## Electric current from a strain-driven silver flux

A silver film lies on an insulating substrate at 400 K. Its crystal grains have a (001) plane parallel to the surface, and its atoms migrate along columnar grain boundaries. The in-plane strain $\varepsilon$, equal in both in-plane directions and positive in tension, rises linearly from 0.05 % at $x=0$ to 0.15 % at $x=\ell$, with $\ell$ = 5000 nm. A wire without resistance joins the two ends, so that no voltage lies between them. The temperature is uniform and there is no magnetic field.

How do the sign and size of the current density $j$ respond when one condition is changed and the others are kept?

- **A.** The strain at $x=\ell$ becomes −0.15 %, a compression.
- **B.** The grains have a (111) plane parallel to the surface.
- **C.** The temperature is raised to 420 K.
- **D.** The effective charge number of the atoms changes from an assumed $Z^*$ = −10 to an assumed 2.
- **E.** The wire is cut.

### The reciprocal relation

Let $e>0$ be the elementary charge and let each ion carry the charge $ze$. Fluxes are counted relative to the crystal lattice. The ion flux equals the atom flux $J_a$, the flux of conduction electrons is $J_e$, and the charge current density is $j=e(zJ_a-J_e)$. With electrochemical potentials $\tilde\mu_i$ of the ions and $\tilde\mu_e$ of the electrons, the heat dissipated per volume and time is

$$\Phi=-J_a\frac{d\tilde\mu_i}{dx}-J_e\frac{d\tilde\mu_e}{dx}.$$

A neutral atom has the chemical potential $\mu=\tilde\mu_i+z\tilde\mu_e$. Define the field as $E=(1/e)\,d\tilde\mu_e/dx$. Its integral along the film is the voltage between the ends. Substituting $J_e=zJ_a-j/e$ gives

$$\Phi=J_aX+jE,\qquad X=-\frac{d\mu}{dx}.$$

The pairs $(J_a,X)$ and $(j,E)$ are therefore conjugate, and the linear laws are

$$J_a=LX+L_{ae}E,\qquad j=L_{ea}X+\kappa E.$$

Here $\kappa$ is the conductivity at $X=0$. The electromigration force $eZ^*E$ acts on an atom in the same way as $X$, so $J_a=L(X+eZ^*E)$ and $L_{ae}=eZ^*L$. Both fluxes transport quantities that are even under time reversal, and the magnetic field is zero. Onsager's theorem then gives $L_{ea}=L_{ae}$. At $E=0$,

$$\boxed{\,j=eZ^*LX=eZ^*J_a\,}$$

The charge in this relation is $eZ^*$, not the ionic charge $ze$. The electron flux shows the difference: $J_e=zJ_a-j/e=(z-Z^*)J_a$. For a negative $Z^*$, more than $z$ electrons travel with each atom, and the charge current runs against the atom flux.

### The force due to strain

The film surface is free of traction, and the in-plane stress is $\sigma=M\varepsilon$ with a biaxial modulus $M$. When an atom of volume $\Omega$ is inserted into a columnar boundary, the tensile stress normal to that boundary does the work $\Omega\sigma$. To first order in strain, with vacancies in local equilibrium at the boundaries,

$$\mu=\mu_0-\Omega M\varepsilon,\qquad X=\Omega M\frac{d\varepsilon}{dx}.$$

Let $D$ be the diffusivity averaged over the film cross-section, defined by $L=D/(\Omega k_BT)$. The atomic volume cancels in the flux:

$$J_a=\frac{DM}{k_BT}\frac{d\varepsilon}{dx},\qquad j=\frac{eZ^*DM}{k_BT}\frac{d\varepsilon}{dx}\quad(E=0).$$

Atoms move toward the more tensile end. The coefficients $D$, $M$, $Z^*$ and $\kappa$ are taken as uniform along the film. Both $j$ and $\kappa$ are then uniform, so the zero voltage between the joined ends means $E=0$ at every point.

The modulus follows from the elastic energy density. Let $u\varepsilon$ be the strain normal to the film. For a (001) film,

$$w=\varepsilon^2\left(C_{11}+C_{12}+2C_{12}u+\tfrac12C_{11}u^2\right).$$

A free surface requires $\partial w/\partial u=0$, hence $u=-2C_{12}/C_{11}$. Since $w=M\varepsilon^2$ for equal in-plane strains and stresses,

$$M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}.$$

For a (111) film, the strain components along the cube axes are $\varepsilon(2+u)/3$ on the diagonal and $\varepsilon(u-1)/3$ off it. With $K=C_{11}+2C_{12}$,

$$w=\varepsilon^2\left[\frac{K(2+u)^2}{6}+\frac{2C_{44}(u-1)^2}{3}\right].$$

The minimum lies at $u=(4C_{44}-2K)/(K+4C_{44})$ and gives

$$M_{111}=\frac{6C_{44}K}{K+4C_{44}}.$$

### Prediction by reasoning

**A. Compression at the far end.** The strain itself does not set the current; its gradient does. The strain difference between the ends changes from a rise to a fall of twice the size. The atoms reverse their direction, and so does the current. Its magnitude doubles.

**B. Different texture.** The sign stays, because both moduli are positive. If $2C_{44}$ were equal to $C_{11}-C_{12}$, the two moduli would coincide. $M_{111}$ grows with $C_{44}$, but less than in proportion to it. The room-temperature constants compiled by D. N. Blaschke are $C_{11}$ = 123.99 GPa, $C_{12}$ = 93.67 GPa and $C_{44}$ = 46.12 GPa. They satisfy $2C_{44}>C_{11}-C_{12}$. The current must therefore grow, by a factor between 1 and $2C_{44}/(C_{11}-C_{12})$ = 3.04.

**C. Higher temperature.** Let $D$ be proportional to $\exp(-Q/k_BT)$ with an assumed activation energy $Q$ = 0.9 eV. Keep the end strains and the elastic constants fixed. Then

$$\frac{d\ln|j|}{dT}=\frac1T\left(\frac{Q}{k_BT}-1\right).$$

This is positive because $Q>k_BT$. The sign of the current stays and its magnitude grows. The slope falls with rising temperature as long as $k_BT<2Q$. Its value at the lower temperature, applied over the whole interval, therefore gives an upper bound of 3.51 for the factor. The charge transferred per migrating atom remains $eZ^*$: the same amount of silver carries the same charge in a shorter time.

**D. Different effective charge.** With $E=0$, no electric force acts on the atoms, so the atom flux does not respond to $Z^*$. The current is proportional to $Z^*$. It reverses and falls to one fifth of its magnitude.

**E. Cut wire.** Now $j=0$, although atoms still migrate. The relation $j=eZ^*J_a$ no longer applies, because its condition $E=0$ is lost. A field appears whose conduction current cancels the current driven by $X$:

$$E=-\frac{eZ^*LX}{\kappa}.$$

For $Z^*<0$ and $X>0$ this field points toward $+x$. The force $eZ^*E$ points toward $-x$ and opposes the atom flux, which becomes

$$J_a=LX(1-r),\qquad r=\frac{(eZ^*)^2L}{\kappa}.$$

The force $eZ^*E$ contains $Z^*$ twice, so the atom flux is reduced for either sign of $Z^*$. The dissipation $LX^2+2eZ^*LXE+\kappa E^2$ cannot be negative for any $X$ and $E$. This requires $L\kappa\ge(eZ^*L)^2$, or $r\le1$. Cutting the wire can slow the atoms but cannot reverse them.

### Prediction by calculation

The model film uses the elastic constants above at both temperatures and an assumed diffusivity $D$ = 10⁻¹⁷ m²/s at 400 K. The resulting fluxes and currents belong to this model.

For the initial state, the modulus is $M_{001}$ = 76.1 GPa and the strain gradient is 200 m⁻¹. The atom flux is

$J_a$ = 2.76 × 10¹⁶ m⁻² s⁻¹,

and the reciprocal relation gives

$j$ = −0.0442 A/m².

The negative sign means that the charge current runs toward the less tensile end.

For **A**, the strain difference changes from 0.100 % to −0.200 %, so the current is multiplied by −2.

For **B**, the modulus becomes $M_{111}$ = 174 GPa. The factor $M_{111}/M_{001}$ = 2.28 lies within the predicted limits.

For **C**, with $T_1$ and $T_2$ the lower and higher temperatures, the factor is

$$\frac{j(T_2)}{j(T_1)}=\frac{T_1}{T_2}\exp\left[\frac{Q}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right)\right].$$

Its value is 3.30, below the bound found from the initial slope.

For **D**, the factor is the ratio of the two effective charge numbers, −1/5.

For **E**, two more parameters enter: an assumed atomic volume $\Omega$ = 0.017 nm³ and an assumed conductivity $\kappa$ = 5 × 10⁷ S/m. The voltage of the end at $x=0$ relative to the end at $x=\ell$ is

$E\ell$ = 4.42 × 10⁻¹⁵ V.

The atom flux falls by the fraction $r$ = 5.47 × 10⁻¹². In this model, cutting the wire thus removes the entire current but changes the atom flux by less than one part in a billion.

| Condition | Current density (A/m²) | Current relative to initial state |
|---|---:|---:|
| Initial state | −0.0442 | 1 |
| A. Compressed far end | 0.0883 | −2 |
| B. (111) texture | −0.101 | 2.28 |
| C. Higher temperature | −0.146 | 3.30 |
| D. Changed effective charge | 0.00883 | −1/5 |
| E. Cut wire | 0 | 0 |

Changes A, B and C alter the current through the atom flux, so $j/J_a$ stays equal to $eZ^*$. Change D alters this ratio at a fixed atom flux. Change E alters the electrical condition under which the ratio holds.

The proportionality of $j$ to the strain gradient at $E=0$ is plotted as the current density against the strain at $x=\ell$, with the strain at $x=0$ held at 0.05 % and $\ell$ at 5000 nm; the lines for B, C and D each change only the named condition. Every line crosses zero where the end strains are equal, so moving the far end from tension to the compression of A reverses the current. Changes B and C steepen the initial line, whereas D reverses its slope and makes it flatter.

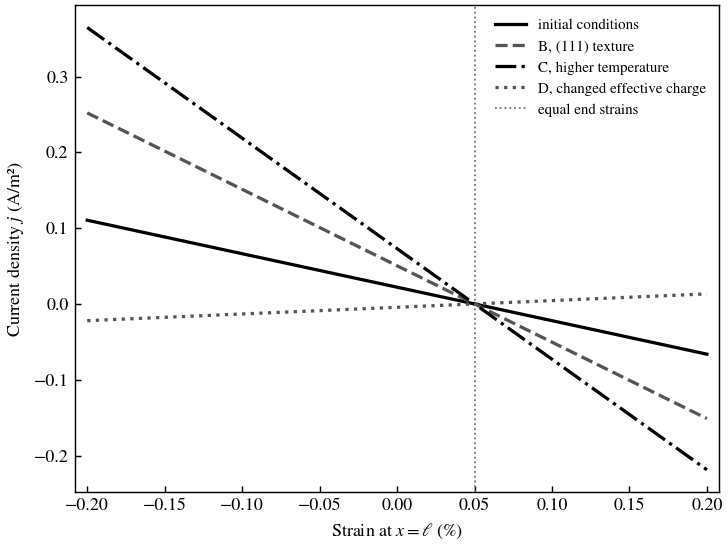

